Thermal area law for mutual information

The mutual information between two parts of a system in thermal equilibrium, in units of k, is at most twice the operator norm of the interaction between them, divided by kT. The upper bound follows from the Gibbs minimum principle, with the product of the reduced states as trial state.

1. Premises and conventions

Two subsystems A and B have finite-dimensional state spaces, and the state space of the whole is their tensor product. The Hamiltonian is

H = H_A + H_B + H_I,

where H_A acts on A alone, H_B acts on B alone, and H_I couples them. All three are Hermitian. The temperature T is positive, k is the Boltzmann constant and β = 1/(kT). The equilibrium state is the canonical one,

ρ = exp(−βH)/Z, Z = Tr exp(−βH).

The reduced states are ρ_A = Tr_B ρ and ρ_B = Tr_A ρ. They are derived from the full state ρ and need not be the Gibbs states of H_A and H_B. The entropy of a state ω is S(ω) = −k Tr ω ln ω, with natural logarithms and 0 ln 0 = 0. Write S_A = S(ρ_A), S_B = S(ρ_B) and S_AB = S(ρ). The mutual information is

I(A:B) = S_A + S_B − S_AB.

For an operator X, ⟨X⟩_ω = Tr ωX, and ‖X‖ is the operator norm, which for Hermitian X is the largest absolute value of an eigenvalue.

2. Relative entropy is non-negative

For a state ω and a state τ with strictly positive eigenvalues, define

D(ω‖τ) = Tr ω ln ω − Tr ω ln τ.

Let ω have eigenvalues p_i with orthonormal eigenvectors |i⟩, and let τ have eigenvalues q_j > 0 with orthonormal eigenvectors |j⟩. Put P_ij = |⟨i|j⟩|². Completeness of both bases gives Σ_i P_ij = 1 and Σ_j P_ij = 1. Hence

D(ω‖τ) = Σ_ij P_ij (p_i ln p_i − p_i ln q_j).

The inequality ln y ≤ y − 1 with y = q_j/p_i gives, for p_i > 0,

p_i ln p_i − p_i ln q_j ≥ p_i − q_j.

For p_i = 0 the left side is 0 and the right side is −q_j, so the inequality holds there too. Summation with the weights P_ij yields

D(ω‖τ) ≥ Σ_i p_i − Σ_j q_j = 1 − 1 = 0.

Since ln y = y − 1 requires y = 1, equality requires p_i = q_j whenever P_ij > 0. Then τ|i⟩ = Σ_j q_j |j⟩⟨j|i⟩ = p_i|i⟩ for every i, so τ = ω. Conversely, D(ω‖ω) = 0.

3. Mutual information as a relative entropy

Let σ = ρ_A ⊗ ρ_B. In finite dimension exp(−βH) has strictly positive eigenvalues, and so has ρ. For any unit vector |a⟩ of A and an orthonormal basis |b⟩ of B,

⟨a|ρ_A|a⟩ = Σ_b ⟨ab|ρ|ab⟩ > 0.

The same argument applies to ρ_B. Thus σ has strictly positive eigenvalues, and its logarithm is

ln σ = ln ρ_A ⊗ 1 + 1 ⊗ ln ρ_B.

By the definition of the partial trace,

Tr ρ ln σ = Tr ρ_A ln ρ_A + Tr ρ_B ln ρ_B = −(S_A + S_B)/k.

Since Tr ρ ln ρ = −S_AB/k, it follows that

D(ρ‖σ) = (S_A + S_B − S_AB)/k = I(A:B)/k ≥ 0.

This is subadditivity. The mutual information vanishes if and only if ρ = ρ_A ⊗ ρ_B.

4. The Gibbs minimum principle

For any state ω define the free-energy functional

F[ω] = ⟨H⟩_ω − T S(ω).

The canonical state obeys ln ρ = −βH − ln Z, so

D(ω‖ρ) = −S(ω)/k + β⟨H⟩_ω + ln Z = βF[ω] + ln Z.

Setting ω = ρ makes the left side zero and gives F[ρ] = −kT ln Z. Therefore

F[ω] − F[ρ] = kT D(ω‖ρ) ≥ 0.

The canonical state is the unique minimiser of F.

5. The bound from the product state

Take ω = σ = ρ_A ⊗ ρ_B as the trial state. Its entropy is S_A + S_B, because ln σ is the sum given in section 3 and σ has the reduced states ρ_A and ρ_B. Since σ and ρ share these reduced states,

⟨H_A⟩_σ = ⟨H_A⟩_ρ, ⟨H_B⟩_σ = ⟨H_B⟩_ρ.

The local energies cancel in the free-energy difference:

F[σ] − F[ρ] = ⟨H_I⟩_σ − ⟨H_I⟩_ρ − T(S_A + S_B − S_AB)
= ⟨H_I⟩_σ − ⟨H_I⟩_ρ − T I(A:B).

Division by kT and the result of section 4 give the identity

I(A:B)/k + D(σ‖ρ) = β(⟨H_I⟩_σ − ⟨H_I⟩_ρ).

Dropping the non-negative term D(σ‖ρ) leaves

I(A:B)/k ≤ β(⟨H_I⟩_σ − ⟨H_I⟩_ρ).

Let λ_max and λ_min be the largest and smallest eigenvalues of H_I. Every expectation value of H_I lies between them, and each has absolute value at most ‖H_I‖. Hence

0 ≤ I(A:B)/k ≤ β(⟨H_I⟩_σ − ⟨H_I⟩_ρ) ≤ β(λ_max − λ_min) ≤ 2β‖H_I‖.

6. From interaction energy to boundary area

Now let the system be a finite set of sites of the d-dimensional integer lattice, with a finite-dimensional state space on each site and the tensor product for the whole. Distances are measured by the sum of the absolute coordinate differences. Let

H = Σ_X h_X,

where X runs over non-empty sets of sites and the Hermitian term h_X acts on the sites of X alone. Two premises express short range and bounded strength:

(a) h_X = 0 if X contains two sites farther apart than r, with r a positive integer.
(b) For every site x, the sum of ‖h_X‖ over all X containing x is at most g, and g does not depend on the system size.

Divide the sites into a region A and its complement B. Terms with X inside A form H_A, terms with X inside B form H_B, and terms with X meeting both regions form H_I.

Let ∂A be the set of sites of A within distance r of B, and let |∂A| be their number. A non-zero term of H_I contains a site of A and a site of B, at most r apart by premise (a). It therefore contains a site of ∂A. The triangle inequality and premise (b) give

‖H_I‖ ≤ Σ_(x in ∂A) Σ_(X containing x) ‖h_X‖ ≤ g|∂A|.

A term with several sites in ∂A is counted more than once in the double sum, which preserves the upper bound. The thermal area law follows:

I(A:B)/k ≤ 2βg|∂A|.

For a cube A with L sites along each edge and L ≥ 2r, sites more than r steps from every site outside the cube form an inner cube of edge L − 2r. Bernoulli's inequality, (1 − u)^d ≥ 1 − du for 0 ≤ u ≤ 1, with u = 2r/L gives

|∂A| ≤ L^d − (L − 2r)^d ≤ 2drL^(d−1).

Consequently

I(A:B)/k ≤ 4drβg L^(d−1).

At fixed T, g, r and d the bound grows as the surface of the cube. Divided by the number of sites L^d, it tends to zero as 1/L.

7. The Heisenberg dimer

Consider a model of two electrons bound to neighbouring donors in a doped semiconductor. Each donor holds one electron in a fixed orbital state, the magnetic field is zero, and the remaining degrees of freedom are two spins 1/2. With spin operators in units of ħ,

H = H_I = J S_A·S_B, J > 0, H_A = H_B = 0.

For total spin S, S_A·S_B = [S(S + 1) − 3/2]/2. The singlet has energy −3J/4 and the three triplet states have energy J/4. With x = βJ, the probability of the singlet and that of each triplet state are

p_s = 1/(1 + 3e^(−x)), p_t = e^(−x)/(1 + 3e^(−x)).

The Hamiltonian is invariant under joint rotations of both spins, so ρ_A is invariant under every rotation of spin A. The polarisation vector of ρ_A must then vanish, which leaves ρ_A = 1/2 times the identity. The same holds for ρ_B. Thus S_A = S_B = k ln 2 and

I(A:B)/k = 2 ln 2 + p_s ln p_s + 3p_t ln p_t.

In the product state each spin component has zero mean, so ⟨H_I⟩_σ = 0. In the canonical state

⟨H_I⟩_ρ = −(3J/4)p_s + 3(J/4)p_t = −(3J/4)(p_s − p_t).

The interaction has λ_max − λ_min = J and ‖H_I‖ = 3J/4. The chain of section 5 becomes

I(A:B)/k ≤ (3x/4)(p_s − p_t) ≤ x ≤ 3x/2.

For small x the partition function is

Z = e^(3x/4) + 3e^(−x/4) = 4 + 3x²/8 + O(x³),

so ln Z = 2 ln 2 + 3x²/32 + O(x³). The energy bound is −β⟨H_I⟩_ρ = x d(ln Z)/dx = 3x²/16 + O(x³). From S_AB/k = ln Z + β⟨H_I⟩_ρ,

I(A:B)/k = 2 ln 2 − ln Z − β⟨H_I⟩_ρ = 3x²/32 + O(x³).

As x → 0 the mutual information is therefore half of the energy bound, and D(σ‖ρ) supplies the other half.

The mutual information of the dimer and its three upper bounds, all in units of k, are plotted against x = J/(kT) on logarithmic axes. Towards small x the mutual information and the energy bound run parallel and fall away from the spectral-width and norm bounds. Towards large x the mutual information levels off at 2 ln 2, while all three bounds keep growing.

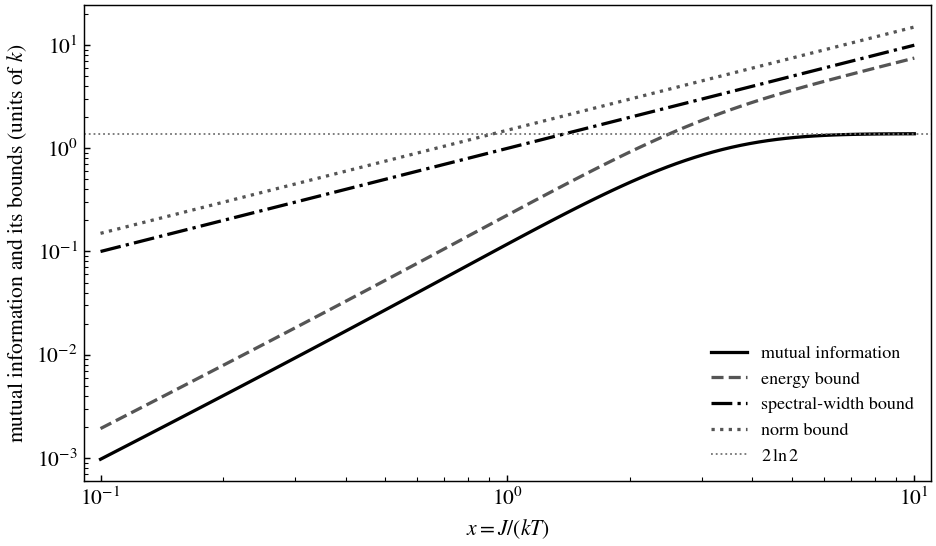

8. Numerical illustration at 5 K

Let the donor pair have an assumed exchange constant J = 0.5 meV. At T = 5 K the thermal energy is kT = 0.431 meV, and x = J/(kT) = 1.16. The singlet probability is p_s = 0.515, and each triplet state has probability p_t = 0.162. The members of the chain are

mutual information, I(A:B)/k: 0.1613
energy bound, β(⟨H_I⟩_σ − ⟨H_I⟩_ρ): 0.3080
spectral-width bound, β(λ_max − λ_min): 1.160
norm bound, 2β‖H_I‖: 1.741

The difference between the first two members is D(σ‖ρ) = 0.1467. Division of I(A:B)/k by ln 2 expresses the mutual information of this model pair as 0.233 bits.